# Wall loss and the three-body ceiling on delivered hydrogen atoms

## Statement

Hydrogen atoms enter a round tube at density $n_0$ and travel for a time $t$ through H$_2$ to an etch chamber. If they are lost through $\mathrm{H+H+M\to H_2+M}$ and through no other channel, the delivered density obeys

$$n_b=\frac{n_0}{1+2kMn_0t}<C_0,\qquad C_0=\frac{1}{2kMt}.$$

The assumption examined here is that **the tube wall consumes no atoms**. If each wall collision instead removes an atom with probability $\gamma$, the ceiling becomes

$$C_w=C_0\,\frac{x}{e^x-1}=C_0\left(1-\frac{x}{2}+O(x^2)\right),\qquad x=\frac{\gamma\bar v t}{2R},$$

where $R$ is the tube radius and $\bar v$ the mean thermal speed of the atoms. The ceiling stays independent of the source and moves down. At fixed mass flow, temperature and geometry, its local pressure exponent changes from $-2$ to $-2-x/2$ at first order in $x$.

For the model tube below, at 10 Torr, the first-order reduction of the ceiling is 6.35%.

## Premises and conventions

- The product $kn^2M$ counts recombination events per volume and time. Each event removes two atoms, which gives the factor 2 in $C_0$.
- $M=P/(k_BT)$ is the total gas density, and one coefficient $k$ applies to all third bodies.
- The gas moves as a plug at constant temperature and pressure, with density uniform over each cross-section. Axial diffusion is left out.
- The atoms are dilute, so $M$ and $t$ do not depend on $n_0$. The ceiling is the limit $n_0\to\infty$ of the rate equation with $M$ and $t$ held fixed, and it bounds the solution for every finite $n_0$.
- The atoms have a Maxwellian velocity distribution at the wall, and $\gamma$ does not depend on density or pressure.

## Where the assumption enters

Following a slice of gas, the atom balance without wall loss is

$$\frac{dn}{dt}=-2kMn^2 .$$

The missing term is linear in $n$. Without it, $1/n$ grows at the constant rate $2kM$, and integration gives $1/n_b=1/n_0+2kMt$. Dropping the positive term $1/n_0$ gives the ceiling $C_0$.

To restore the wall, take a slice of length $dz$. Its wall area is $2\pi R\,dz$ and its volume is $\pi R^2dz$. Atoms strike the wall at the rate $n\bar v/4$ per area, with $\bar v=\sqrt{8k_BT/(\pi m_{\mathrm H})}$. The loss per volume is therefore

$$\frac{2}{R}\,\gamma\,\frac{n\bar v}{4}=k_wn,\qquad k_w=\frac{\gamma\bar v}{2R}.$$

Since $\gamma$ counts atoms lost, this term carries no further factor of 2.

## Proof of the corrected ceiling

The full balance is

$$\frac{dn}{dt}=-2kMn^2-k_wn .$$

With $q=1/n$ it becomes linear:

$$\frac{dq}{dt}=k_wq+2kM .$$

Its solution with $q(0)=1/n_0$, written with $x=k_wt$, is

$$\frac1n=\frac{e^x}{n_0}+\frac{1}{C_0}\,\frac{e^x-1}{x}.$$

The first term is positive and vanishes as $n_0\to\infty$. The second gives $C_w=C_0x/(e^x-1)$. Because $e^x>1+x$ for $x>0$, it follows that $C_w<C_0$: the original inequality survives wall loss, but it is no longer the tightest source-independent bound.

## The first correction and its remainder

For $x>0$, the partial-fraction series of the hyperbolic cotangent gives

$$\frac{x}{e^x-1}=\frac x2\coth\frac x2-\frac x2
=1-\frac x2+\sum_{j=1}^{\infty}\frac{2x^2}{x^2+4\pi^2j^2}.$$

Every term of the sum is positive. Removing $x^2$ from the denominators raises the sum to $x^2/12$, since $\sum_j j^{-2}=\pi^2/6$. Hence

$$1-\frac x2<\frac{C_w}{C_0}<1-\frac x2+\frac{x^2}{12}.$$

The first correction thus overstates the reduction of the ceiling, by less than $x^2/12$.

The bracketing of $C_w/C_0$ between $1-x/2$ and $1-x/2+x^2/12$ is plotted against $x$, the only parameter on which the three expressions depend. The full result stays close to the upper bound, while the first-order line falls increasingly below it and reaches zero at $x=2$, where the full ratio is still 0.313. The vertical line marks the model tube below, at $x=$ 0.127, where the three curves nearly coincide.

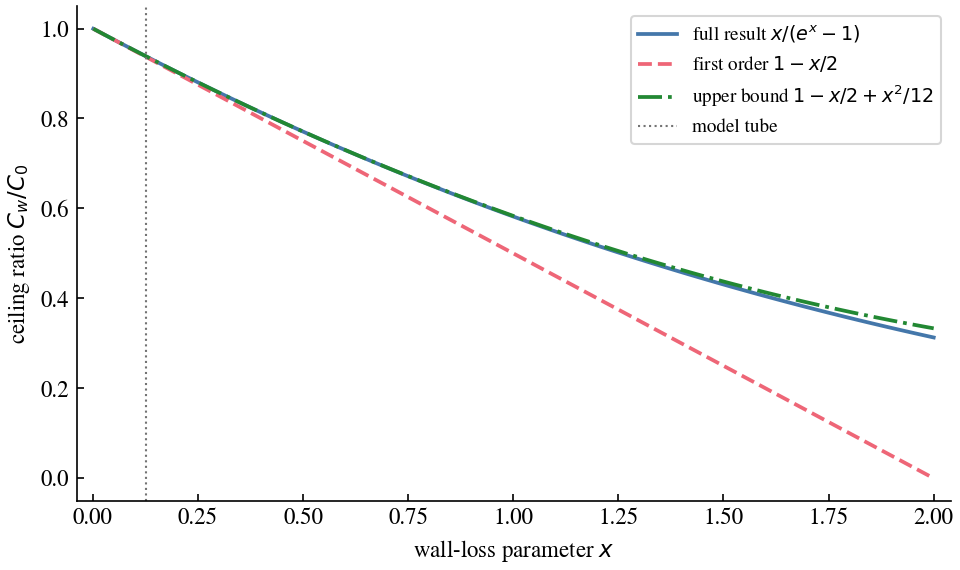

For a finite source, let $f=n_b/n_0=1/(1+n_0/C_0)$ be the fraction that would survive without wall loss. Expanding the full solution at fixed $n_0$ gives

$$\frac{n}{n_b}=1-\frac x2(1+f)+O(x^2).$$

A weak source has $f\to1$ and loses the fraction $x$ at first order. A strong source has $f\to0$ and loses $x/2$. Three-body recombination therefore halves the first-order sensitivity to the wall as the ceiling is approached.

## Effect on the pressure law

Let $\Phi$ be the particle flow, fixed by the H$_2$ mass flow under the dilute premise. For tube length $L$,

$$t=\frac{\pi R^2LM}{\Phi}.$$

Both $M$ and $t$ are proportional to $P$, so $C_0\propto P^{-2}$. The wall rate $k_w$ does not depend on $P$, so $x\propto P$. Differentiating $C_w$ gives

$$\frac{d\ln C_w}{d\ln P}=-1-\frac{x}{1-e^{-x}}=-2-\frac x2+O(x^2).$$

For a doubling of pressure, with $x$ taken at the starting pressure,

$$\frac{C_w(2P)}{C_w(P)}=\frac{1}{2(1+e^x)},$$

which tends to $1/4$ as $x\to0$.

## Size for hydrogen atoms in H$_2$

The model tube has radius 1 cm and length 10 cm. It carries 10²¹ H$_2$ molecules per second at 10 Torr and 300 K. The assumed parameters are $k=$ 10⁻³² cm$^6$ s$^{-1}$ and $\gamma=$ 10⁻⁴. The results belong to this model.

The gas density is 3.22 × 10¹⁷ cm$^{-3}$ and the transit time is 10.1 ms. With $\bar v=$ 2510 m/s, the wall rate is 12.6 s$^{-1}$, and $x=$ 0.127.

Without wall loss the ceiling is $C_0=$ 1.54 × 10¹⁶ cm$^{-3}$. With wall loss it is $C_w=$ 1.44 × 10¹⁶ cm$^{-3}$. The table compares the reductions of delivered density relative to the wall-free solution; its middle row uses an assumed inlet density.

| Inlet density | First-order reduction | Reduction from full solution |
|---|---:|---:|
| $n_0\to0$ | 12.7% | 11.9% |
| $n_0=$ 2 × 10¹⁶ cm$^{-3}$ | 9.10% | 8.78% |
| $n_0\to\infty$ | 6.35% | 6.21% |

For the ceiling, the remainder bound $x^2/12$ amounts to 0.13 percentage points. The local pressure exponent is −2.065, and doubling the pressure multiplies the ceiling by 0.234 instead of 0.25.

The first-order reduction of the ceiling is $\gamma\bar vt/(4R)$. At fixed flow, temperature and geometry it is proportional to both $\gamma$ and $P$, so doubling either one doubles this first correction.